\section*{Model and dimensional analysis}

On a square lattice of sites, repulsion between adsorbed atoms on nearest-neighbour sites favours a checkerboard arrangement at half coverage, the c(2$\times$2) structure. Take a model contact surface with an infinite lattice of equivalent adsorption sites, each with $z$ neighbours, in which every bond joins a sublattice A to a sublattice B. The square lattice has $z=4$. The layer is in equilibrium at temperature $T$ and chemical potential $\mu$. Each site has occupation $n_i=0$ or $1$, and nearest neighbours repel with a temperature-independent energy $V>0$:
\begin{equation}
H=V\sum_{\langle ij\rangle}n_in_j-\mu\sum_i n_i ,
\end{equation}
where each bond is counted once. Put $n_i=(1+s_i)/2$ on A and $n_i=(1-s_i)/2$ on B, with spins $s_i=\pm1$. At $\mu=zV/2$ the terms linear in the spins cancel, leaving the Ising model in zero field:
\begin{equation}
H=-J\sum_{\langle ij\rangle}s_is_j+\text{const},\qquad J=\frac{V}{4}.
\end{equation}
With the order parameter $m=\langle s_i\rangle$, the sublattice coverages are $\theta_A=(1+m)/2$ and $\theta_B=(1-m)/2$, whose mean is $1/2$.

The two energies $J$ and $kT$, with $k$ the Boltzmann constant, form one dimensionless group, $K=J/kT$. The lattice spacing does not enter. Hence on a given lattice $m$ is a function of $K$ alone, and a critical temperature $T_c$ must be proportional to $J$. Weak repulsion is the same limit as high temperature, and strong repulsion the same as low temperature.

\section*{The Bethe--Peierls critical temperature}

The Bethe--Peierls approximation keeps one central spin and its $z$ neighbours, and replaces the rest of the lattice by a dimensionless cavity field $h$ acting on each neighbour separately. All results below rest on this premise.

Summing over one neighbour $s'$ gives the central spin $s$ the weight $\sum_{s'}e^{Kss'+hs'}=2\cosh(h+Ks)$. This is proportional to $e^{us}$, where
\begin{equation}
e^{2u}=\frac{\cosh(h+K)}{\cosh(h-K)},\qquad \tanh u=t\tanh h,\qquad t=\tanh K .
\label{eq:u}
\end{equation}
The centre feels $z$ such fields, so $m=\tanh zu$. On a single bond the neighbour feels $h$, while the centre feels $(z-1)u$ from its other bonds. The difference of their mean spins is proportional to $\sinh[h-(z-1)u]$. Equivalent sites must have equal means, so
\begin{equation}
h=(z-1)\operatorname{artanh}(\tanh K\,\tanh h).
\label{eq:cavity}
\end{equation}
The right side vanishes at $h=0$, is bounded by $(z-1)K$, and has slope
\begin{equation}
\frac{(z-1)t}{1+(1-t^2)\sinh^2h},
\end{equation}
which decreases for $h>0$. A positive root therefore exists if and only if $(z-1)t>1$. The threshold is
\begin{equation}
\tanh K_c=\frac{1}{z-1},\qquad kT_c=\frac{2J}{\ln[z/(z-2)]}.
\label{eq:tc}
\end{equation}
Below $T_c$ we take the positive root, for which A is the fuller sublattice. Solving Eq.~\eqref{eq:u} for $K$ with $h=(z-1)u$ gives this ordered branch in parametric form:
\begin{equation}
e^{2K}=\frac{\sinh zu}{\sinh(z-2)u},\qquad m=\tanh zu .
\label{eq:branch}
\end{equation}
For $z=4$ the first relation is $e^{2K}=2\cosh2u$, and eliminating $u$ yields
\begin{equation}
m=\frac{\sqrt{1-4y}}{1-2y},\qquad y=e^{-V/kT},\qquad kT_c=\frac{V}{\ln4}.
\label{eq:square}
\end{equation}

\section*{Large and small coordination number}

For large $z$, expand $K_c=-\tfrac12\ln(1-2/z)=1/z+1/z^2+4/(3z^3)+\dots$ and invert:
\begin{equation}
kT_c=zJ\left(1-\frac1z-\frac{1}{3z^2}+\dots\right).
\label{eq:largez}
\end{equation}
As $z\to\infty$ at fixed $zK$, Eq.~\eqref{eq:cavity} becomes the mean-field equation $m=\tanh(zKm)$, whose threshold is the leading term $zJ$. The first correction replaces $z$ by $z-1$, the number of bonds that feed the cavity field.

At $z=2$, a chain, the condition $(z-1)t>1$ fails at every $T>0$, so there is no transition. To follow the approach to this limit, treat $z=2+\epsilon$ as continuous:
\begin{equation}
kT_c=\frac{2J}{\ln(2/\epsilon)+\ln(1+\epsilon/2)}
=\frac{2J}{\ln(2/\epsilon)+\epsilon/2+\dots}.
\end{equation}
The critical temperature vanishes as an inverse logarithm.

For $0<\epsilon<2$, both limiting forms, $(z-1)J$ and $2J/\ln(2/\epsilon)$, exceed $kT_c$, because $\operatorname{artanh}x>x$ for $0<x<1$ and $\ln(1+\epsilon/2)>0$. The lower of the two is therefore the closer. They cross where $(1+\epsilon)\ln(2/\epsilon)=2$, at $z=2.55$, so every integer $z\ge3$ lies on the large-$z$ side.

\section*{Temperature regimes}

From here on $z>2$, and $\tau=(T-T_c)/T_c$.

\subsection*{High temperature}

To probe the disordered phase, add $-kTb\sum_i s_i$ to $H$, an infinitesimal site-energy bias favouring A. Then $h=b+(z-1)u$ and $m=\tanh(b+zu)$. Linearising with $u=th$ gives the susceptibility $\chi=\partial m/\partial b$:
\begin{equation}
\chi=\frac{1+t}{1-(z-1)t}=\frac{2}{(z-2)\left[e^{2(K_c-K)}-1\right]}.
\label{eq:chi}
\end{equation}
For $K>K_c$ this expression is negative, so the root $h=0$ is unstable there. For small $K$,
\begin{equation}
\chi=1+zK+z(z-1)K^2+\dots,
\end{equation}
which is the response of independent sites with a first relative correction $zK$.

At $h=0$ a bond has $\langle ss'\rangle=t$, so both of its sites are occupied with probability $p=(1-t)/4$. This falls from the random value $1/4$ as $(1-K+\dots)/4$ and reaches $1/6$ at $T_c$ for $z=4$. Neighbours thus avoid each other before long-range order appears.

\subsection*{Just above the transition}

Insert $K_c-K=K_c\tau/(1+\tau)$ into Eq.~\eqref{eq:chi} and use $1/(e^x-1)=1/x-1/2+\dots$:
\begin{equation}
\chi=\frac{1+(1-K_c)\tau+\dots}{(z-2)K_c\,\tau}.
\end{equation}
The susceptibility diverges as $1/\tau$, with first relative correction $(1-K_c)\tau$.

\subsection*{Just below the transition}

Take the logarithm of Eq.~\eqref{eq:branch} and use $\ln(\sinh x/x)=x^2/6-x^4/180+\dots$:
\begin{equation}
K-K_c=\frac{(z-1)u^2}{3}\left[1-\frac{z^2+(z-2)^2}{30}\,u^2+\dots\right].
\end{equation}
Invert this for $u^2$, insert it into $m^2=z^2u^2(1-\tfrac23z^2u^2+\dots)$, and use $K-K_c=K_c|\tau|/(1-|\tau|)$. The result is
\begin{equation}
m^2=C|\tau|\,(1-a|\tau|+\dots),
\label{eq:crit}
\end{equation}
with
\begin{equation}
C=\frac{3z^2K_c}{z-1},\qquad a=\frac{19z^2-(z-2)^2}{10(z-1)}\,K_c-1 .
\end{equation}
Order grows as $|\tau|^{1/2}$ while $|\tau|\ll1/a$. For $z\to\infty$, $C\to3$ and $a\to4/5$. For $z\to2$, $a$ diverges with $K_c$, and the range of the square-root law shrinks to zero.

\subsection*{Low temperature}

Rewrite Eq.~\eqref{eq:branch} as
\begin{equation}
e^{-2u}=e^{-2K}\,\frac{1-e^{-2zu}}{1-e^{-2(z-2)u}} .
\end{equation}
For large $K$, one iteration from $u=K$ gives $e^{-2u}=e^{-2K}[1+e^{-2(z-2)K}+\dots]$. The coverage of the nearly empty sublattice, $\theta_B=1/(1+e^{2zu})$, becomes
\begin{equation}
\theta_B=e^{-2zK}\left[1+z\,e^{-2(z-2)K}+\dots\right].
\label{eq:low}
\end{equation}
The activation energy $2zJ=zV/2$ equals $zV-\mu$, the cost of adding one atom to B in the perfect checkerboard. For $z=4$ the first relative correction is $4e^{-V/kT}$.

\section*{Numbers for the square lattice}

Take $z=4$ and an assumed repulsion $V=50$ meV, so that $J=12.5$ meV. The numbers that follow belong to this model.

Equation~\eqref{eq:tc} gives $K_c=0.347$, $kT_c=2.885\,J$ and $T_c=419$ K. Since $T_c$ is proportional to $V$, each additional meV of repulsion raises it by 8.37 K. Keeping one, two or three terms of Eq.~\eqref{eq:largez} gives 580 K, 435 K or 423 K, above this value by 39\%, 4.0\% and 1.1\%. The coefficients in Eq.~\eqref{eq:crit} are $C=5.55$ and $a=2.47$.

Define the window of each leading law as the range in which its first relative correction stays below $\delta=0.1$:

\begin{center}
\begin{tabular}{lll}
Leading law & Size of correction & Window \\
\hline
$\theta_B=e^{-2V/kT}$ & $4e^{-V/kT}$ & below 157 K \\
$m^2=C|\tau|$ & $a|\tau|$ & 402 K to $T_c$ \\
$\chi=1/(2K_c\tau)$ & $(1-K_c)\tau$ & $T_c$ to 483 K \\
$\chi=1$ & $V/kT$ & above 5802 K \\
\end{tabular}
\end{center}

Define the crossover between adjacent regimes as the temperature at which their corrections are equal. On the ordered side, $a|\tau|=4e^{-V/kT}$ gives 312 K. On the disordered side, $(1-K_c)\tau=V/kT$ gives 854 K. All these temperatures scale in proportion to $V$.

At 300 K the layer is ordered if $V$ exceeds $kT\ln4=35.8$ meV, which the assumed value does. Equation~\eqref{eq:square} gives $m=0.914$ and $\theta_B=4.32$\%. This temperature lies between the first two windows. The leading activated law gives $\theta_B=2.09$\%, rising to 3.30\% with the correction in Eq.~\eqref{eq:low}, while the leading square-root law gives $m=1.25$, above the maximum value $1$. At this temperature these limiting laws therefore do not reproduce the Bethe--Peierls value, Eq.~\eqref{eq:square}.

Where do the limiting laws follow the full result? The figure shows $m=1-2\theta_B$ against $T$ for $z=4$ and $V=50$ meV, from Eq.~\eqref{eq:square}, from the leading square-root law, and from the activated law with and without its first correction. The activated forms merge with the full curve at low temperature but do not vanish at $T_c=419$ K, while the square-root law follows it only just below $T_c$ and already exceeds $1$ at the marked 300 K.

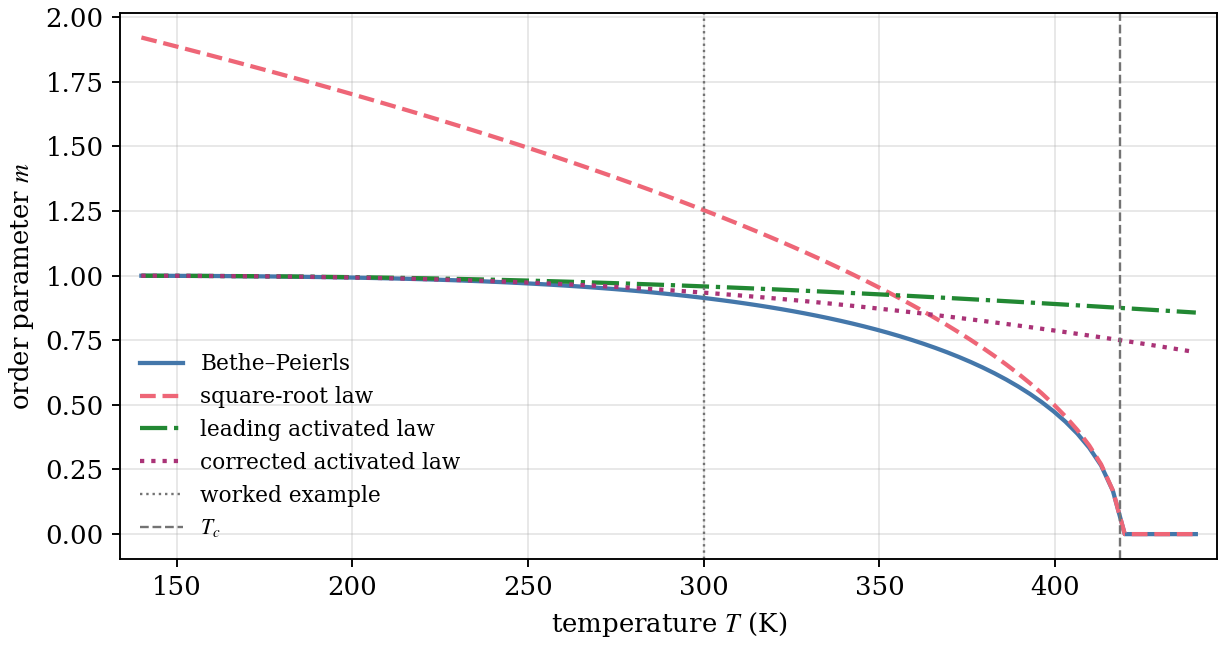

